# Singularity exponent of a film crack whose tip reaches the substrate

## Problem

A film under tension is bonded to a substrate. A crack runs through the film perpendicular to the interface, and its tip lies on the interface. Show that the singular stress at the tip varies with distance $r$ as $r^{-s}$, where $0<s<1$ and

$$\cos(\pi s)-2(1-s)^2\,\frac{\alpha-\beta}{1-\beta}+\frac{\alpha-\beta^2}{1-\beta^2}=0 .$$

Show that this root is unique, decide when $s$ exceeds $1/2$, and evaluate $s$ for a model of silicon nitride on polyimide.

## Premises and conventions

1. Film (index 1) and substrate (index 2) are homogeneous, isotropic and linearly elastic. Deformation is plane strain, strains are small, and body forces are absent. The shear moduli $\mu_j$ are positive and finite, and $0\le\nu_j<1/2$.
2. The tip is the origin. The substrate fills $x>0$, the film fills $x<0$, and the crack lies on the negative $x$ axis. The outer boundaries are removed to infinity, so the tip problem contains no length.
3. The interface is perfectly bonded: displacement and traction are continuous.
4. The crack is open and its faces are free of traction. Geometry and loading are symmetric about the $x$ axis.
5. The displacement vanishes at the tip after a rigid translation is removed. The strain energy near the tip is finite.

With $\kappa_j=3-4\nu_j$, the Dundurs parameters are

$$\alpha=\frac{\mu_1(\kappa_2+1)-\mu_2(\kappa_1+1)}{\mu_1(\kappa_2+1)+\mu_2(\kappa_1+1)},\qquad
\beta=\frac{\mu_1(\kappa_2-1)-\mu_2(\kappa_1-1)}{\mu_1(\kappa_2+1)+\mu_2(\kappa_1+1)} .$$

Since $8\mu_j/(\kappa_j+1)=E_j/(1-\nu_j^2)$, a positive $\alpha$ means that the film has the larger plane-strain modulus.

The tension in the film enters as follows. Subtract the bounded stress state of the uncracked bonded pair. The remaining field has continuous displacement and traction at the interface, and a bounded traction on the crack faces. Terms with different powers of $r$ must satisfy the conditions separately. A singular term therefore satisfies the conditions with zero traction on the faces.

## Solution

### Step 1. Complex potentials

Let $z=x+iy=re^{i\theta}$. Under premise 1, the Kolosov–Muskhelishvili representation in each material is

$$2\mu(u_x+iu_y)=\kappa\varphi-z\overline{\varphi'}-\overline{\psi},$$

$$\sigma_{xx}+\sigma_{yy}=4\,\mathrm{Re}\,\varphi',\qquad \sigma_{yy}-\sigma_{xx}+2i\sigma_{xy}=2(\bar z\varphi''+\psi').$$

Define $f=\varphi+z\overline{\varphi'}+\overline{\psi}$. Differentiation along a ray of fixed $\theta$, followed by rotation of the stress components to polar axes, gives

$$e^{-i\theta}\frac{\partial f}{\partial r}=\varphi'+\overline{\varphi'}+e^{-2i\theta}\left(z\overline{\varphi''}+\overline{\psi'}\right)=\sigma_{\theta\theta}-i\sigma_{r\theta}. \tag{1}$$

Thus $f$ determines the traction on a ray. Adding $f$ to the displacement formula gives

$$2\mu(u_x+iu_y)=(\kappa+1)\varphi-f. \tag{2}$$

### Step 2. Power-law fields

Because the tip problem has no length, seek displacements proportional to $r^\lambda$ with real $\lambda$. The stresses then vary as $r^{\lambda-1}$, so $s=1-\lambda$. The energy density varies as $r^{2\lambda-2}$, and its integral over a small disk contains $\int_0 r^{2\lambda-1}dr$. This converges for $\lambda>0$. A singular stress needs $\lambda<1$. Hence $0<\lambda<1$.

**Substrate.** Take $\varphi_2=a z^\lambda$ and $\psi_2=b z^\lambda$. Symmetry requires $u_y=0$ and $\sigma_{xy}=0$ on $\theta=0$. The imaginary parts of the displacement formula and of $f$ give

$$(\kappa_2+\lambda)\,\mathrm{Im}\,a+\mathrm{Im}\,b=0,\qquad (1-\lambda)\,\mathrm{Im}\,a-\mathrm{Im}\,b=0 .$$

Their sum is $(\kappa_2+1)\,\mathrm{Im}\,a=0$. Therefore $a$ and $b$ are real.

**Film.** In the upper quadrant, $\pi/2\le\theta\le\pi$, take

$$\varphi_1=c\,r^\lambda e^{i\lambda(\theta-\pi)},\qquad \psi_1=d\,r^\lambda e^{i\lambda(\theta-\pi)},$$

with complex $c$ and $d$. The field in the lower quadrant follows by reflection. For these potentials,

$$z\overline{\varphi_1'}=\lambda\bar c\,r^\lambda e^{-i\lambda(\theta-\pi)}e^{2i\theta}.$$

By equation (1), a traction-free face requires $f=0$ at $\theta=\pi$:

$$c+\lambda\bar c+\bar d=0. \tag{3}$$

### Step 3. Values on the interface

Set $\theta=\pi/2$, where $e^{2i\theta}=-1$, and write $q=e^{i\pi\lambda/2}$. Then

$$\varphi_2=r^\lambda aq,\qquad \varphi_1=r^\lambda c\bar q .$$

Let $g=c\bar q$. Since $|q|=1$, this gives $c=gq$ and $\bar c q=\bar g$. Elimination of $\bar d$ with equation (3) yields

$$\frac{f_1}{r^\lambda}=c\bar q-\lambda\bar c q-(c+\lambda\bar c)q=g(1-q^2)-2\lambda\bar g. \tag{4}$$

On the substrate side, put $b'=b-\lambda a$, which is real. Then

$$\frac{f_2}{r^\lambda}=aq-\lambda a\bar q+b\bar q=aq+b'\bar q. \tag{5}$$

Traction continuity requires $f_1=f_2$. No constant can be added, because both functions vanish at $r=0$.

### Step 4. Displacement continuity

Let $f=f_1=f_2$. Equation (2) gives

$$\frac{\kappa_1+1}{\mu_1}\,g-\frac{\kappa_2+1}{\mu_2}\,aq=\left(\frac1{\mu_1}-\frac1{\mu_2}\right)\frac{f}{r^\lambda}.$$

Divide by $S=(\kappa_1+1)/\mu_1+(\kappa_2+1)/\mu_2$. The definitions of $\alpha$ and $\beta$ imply

$$\frac{\kappa_1+1}{\mu_1S}=\frac{1-\alpha}{2},\qquad
\frac{\kappa_2+1}{\mu_2S}=\frac{1+\alpha}{2},\qquad
\frac{1/\mu_1-1/\mu_2}{S}=-\frac{\alpha-\beta}{2}.$$

Consequently,

$$(1-\alpha)g=(1+\alpha)aq-(\alpha-\beta)(aq+b'\bar q)=(1+\beta)aq-(\alpha-\beta)b'\bar q. \tag{6}$$

The moduli are positive and finite, so $|\alpha|<1$. Equation (6) therefore determines $g$ from the two real numbers $a$ and $b'$.

### Step 5. One complex equation for two real amplitudes

Equate (4) and (5), multiply by $1-\alpha$, and insert (6):

$$(1-q^2)\left[(1+\beta)aq-(\alpha-\beta)b'\bar q\right]-2\lambda\left[(1+\beta)a\bar q-(\alpha-\beta)b'q\right]=(1-\alpha)(aq+b'\bar q).$$

Multiply by $\bar q$ and write $Q=q^2=e^{i\pi\lambda}$. Collecting terms gives $aA+b'B=0$, with

$$A=(\alpha+\beta)-(1+\beta)(Q+2\lambda\bar Q),$$

$$B=(\alpha-\beta)(1+2\lambda)-(1-\beta)\bar Q .$$

A nonzero real pair $(a,b')$ exists if and only if $A$ and $B$ are linearly dependent over the real numbers. This condition is $\mathrm{Im}(A\bar B)=0$.

### Step 6. The characteristic equation

Multiply out $A\bar B$ and use $\mathrm{Im}\,Q^2=2\sin\pi\lambda\cos\pi\lambda$:

$$\mathrm{Im}(A\bar B)=\sin\pi\lambda\left[2(1-\beta^2)\cos\pi\lambda-(\alpha+\beta)(1-\beta)-(1+\beta)(\alpha-\beta)(1-4\lambda^2)\right].$$

The terms without $\lambda$ combine through

$$(\alpha+\beta)(1-\beta)+(1+\beta)(\alpha-\beta)=2(\alpha-\beta^2).$$

Therefore

$$\mathrm{Im}(A\bar B)=2(1-\beta^2)\sin(\pi\lambda)\,D(\lambda),$$

$$D(\lambda)=\cos\pi\lambda+2\lambda^2P-R,\qquad P=\frac{\alpha-\beta}{1-\beta},\qquad R=\frac{\alpha-\beta^2}{1-\beta^2}.$$

In plane strain,

$$\beta=\frac12\,\frac{\mu_1(1-2\nu_2)-\mu_2(1-2\nu_1)}{\mu_1(1-\nu_2)+\mu_2(1-\nu_1)} .$$

The difference between denominator and numerator of the second fraction is $\mu_1\nu_2+\mu_2(2-3\nu_1)>0$. Their sum is $\mu_1(2-3\nu_2)+\mu_2\nu_1>0$. Hence $|\beta|<1/2$, and $1-\beta^2$ is positive. Also $\sin\pi\lambda>0$ for $0<\lambda<1$. The condition is thus $D(\lambda)=0$.

Insert $\lambda=1-s$ and $\cos\pi(1-s)=-\cos\pi s$, then change the overall sign:

$$\boxed{\cos(\pi s)-2(1-s)^2\,\frac{\alpha-\beta}{1-\beta}+\frac{\alpha-\beta^2}{1-\beta^2}=0}$$

### Step 7. Existence and uniqueness of the root

At the ends of the interval,

$$D(0)=\frac{1-\alpha}{1-\beta^2}>0,\qquad D(1)=-\frac{(1-\alpha)(1+2\beta)}{1-\beta^2}<0 .$$

By continuity, at least one root lies between 0 and 1. For uniqueness, consider

$$D'(\lambda)=\lambda\left[4P-\pi\,\frac{\sin\pi\lambda}{\lambda}\right].$$

- If $P\le0$, then $D'<0$ throughout the open interval, so the root is unique.
- If $P>0$, note that $\alpha<1$ gives $P<1$. The function $\sin(\pi\lambda)/\lambda$ decreases, because the numerator of its derivative, $\pi\lambda\cos\pi\lambda-\sin\pi\lambda$, starts at zero and has the negative derivative $-\pi^2\lambda\sin\pi\lambda$. The bracket in $D'$ therefore increases from the negative value $4P-\pi^2$. Hence $D$ either decreases throughout, or decreases and then increases towards $D(1)<0$. On an increasing part $D$ is negative, so the root on the decreasing part is unique.

Thus one value of $s$ satisfies $0<s<1$.

### Step 8. Comparison with the inverse square root

At the midpoint,

$$D\!\left(\tfrac12\right)=\frac P2-R=-\frac{\alpha+\beta}{2(1+\beta)} .$$

Since $D$ is positive before its root and negative after it, $\lambda<1/2$ if and only if $\alpha+\beta>0$. Therefore

$$s>\tfrac12\quad\Longleftrightarrow\quad \alpha+\beta>0\quad\Longleftrightarrow\quad \frac{\mu_1}{\kappa_1}>\frac{\mu_2}{\kappa_2}.$$

The last equivalence follows because the numerator of $\alpha+\beta$ is $2(\mu_1\kappa_2-\mu_2\kappa_1)$. For equal elastic constants, $\alpha=\beta=0$ and $s=1/2$.

### Step 9. Stress ahead of the tip

The imaginary part of $aA+b'B=0$ gives the amplitude ratio. From

$$\mathrm{Im}\,A=(1+\beta)(2\lambda-1)\sin\pi\lambda,\qquad \mathrm{Im}\,B=(1-\beta)\sin\pi\lambda,$$

it follows that

$$\frac{b'}{a}=\frac{(1+\beta)(1-2\lambda)}{1-\beta} .$$

Here $a\ne0$: if $a$ were zero, $\mathrm{Im}\,B\ne0$ would force $b'=0$, and the field would vanish. On $\theta=0$, equation (1) gives

$$\sigma_{yy}=\lambda r^{\lambda-1}\left[(1+\lambda)a+b\right]=\lambda r^{\lambda-1}\left[(1+2\lambda)a+b'\right].$$

Inserting the amplitude ratio yields

$$\sigma_{yy}(r,0)=\frac{2\lambda a(1-2\beta\lambda)}{1-\beta}\,r^{-s}. \tag{7}$$

Because $|\beta|<1/2$ and $0<\lambda<1$, the factor multiplying $a$ is positive. An opening load corresponds to $a>0$, and the tensile stress in the substrate ahead of the tip varies as $r^{-s}$.

## Numerical illustration: a model of SiN on polyimide

The model film has an assumed Young's modulus of 200 GPa and an assumed Poisson ratio of 0.25. The model substrate has an assumed Young's modulus of 4 GPa and an assumed Poisson ratio of 0.35. The results below belong to this model.

With $\mu_j=E_j/[2(1+\nu_j)]$ and $\kappa_j=3-4\nu_j$, the calculation gives:

| Quantity | Value |
|---|---:|
| $\mu_1$ | 80 GPa |
| $\mu_2$ | 1.48 GPa |
| $\alpha$ | 0.9582 |
| $\beta$ | 0.2190 |
| $P=(\alpha-\beta)/(1-\beta)$ | 0.9464 |
| $R=(\alpha-\beta^2)/(1-\beta^2)$ | 0.9561 |
| $\lambda=1-s$ | 0.1214 |
| $s$ | 0.8786 |

Here $\alpha+\beta$ is positive, so Step 8 requires $s>1/2$, in agreement with the computed root.

The exponent $s$ rises most steeply as $\alpha$ approaches 1, the limit of a film much stiffer than its substrate. The curves show the root of the characteristic equation against $\alpha$ for $\beta=0$ and for $\beta=\alpha/4$, and both pass through $s=1/2$ at $\alpha=0$. The vertical line marks the model's $\alpha=$ 0.958, where the two curves lie close together.

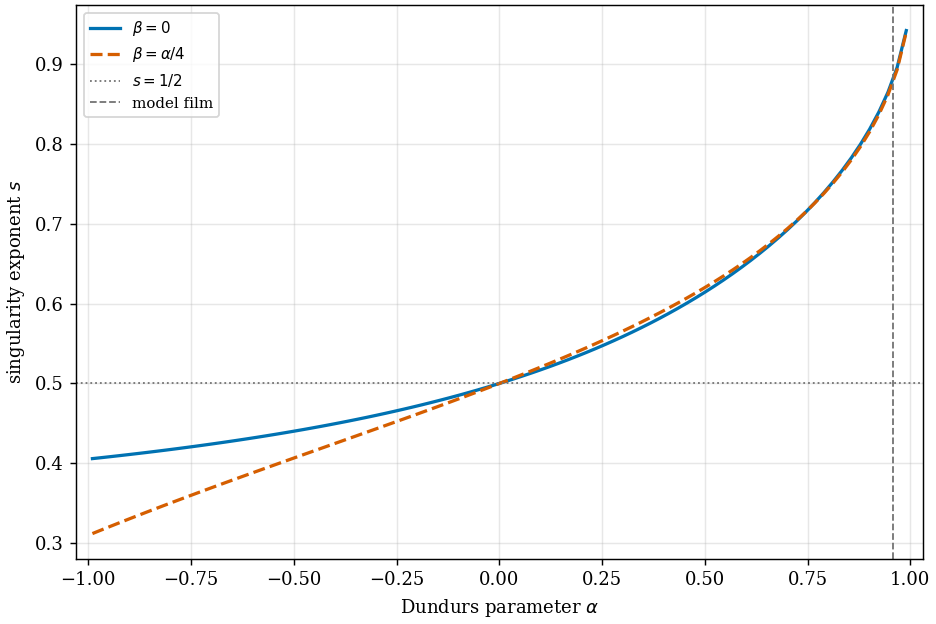

Equation (7) also gives the change of stress along the line ahead of the tip. Between $r=$ 100 nm and $r=$ 10 nm, the singular tensile stress rises by the factor

$$\left(\frac{r_1}{r_2}\right)^s .$$

Its value is 7.56. For equal elastic constants the same two distances give the factor 3.16. The model film crack therefore has the singularity exponent **$s=$ 0.879**.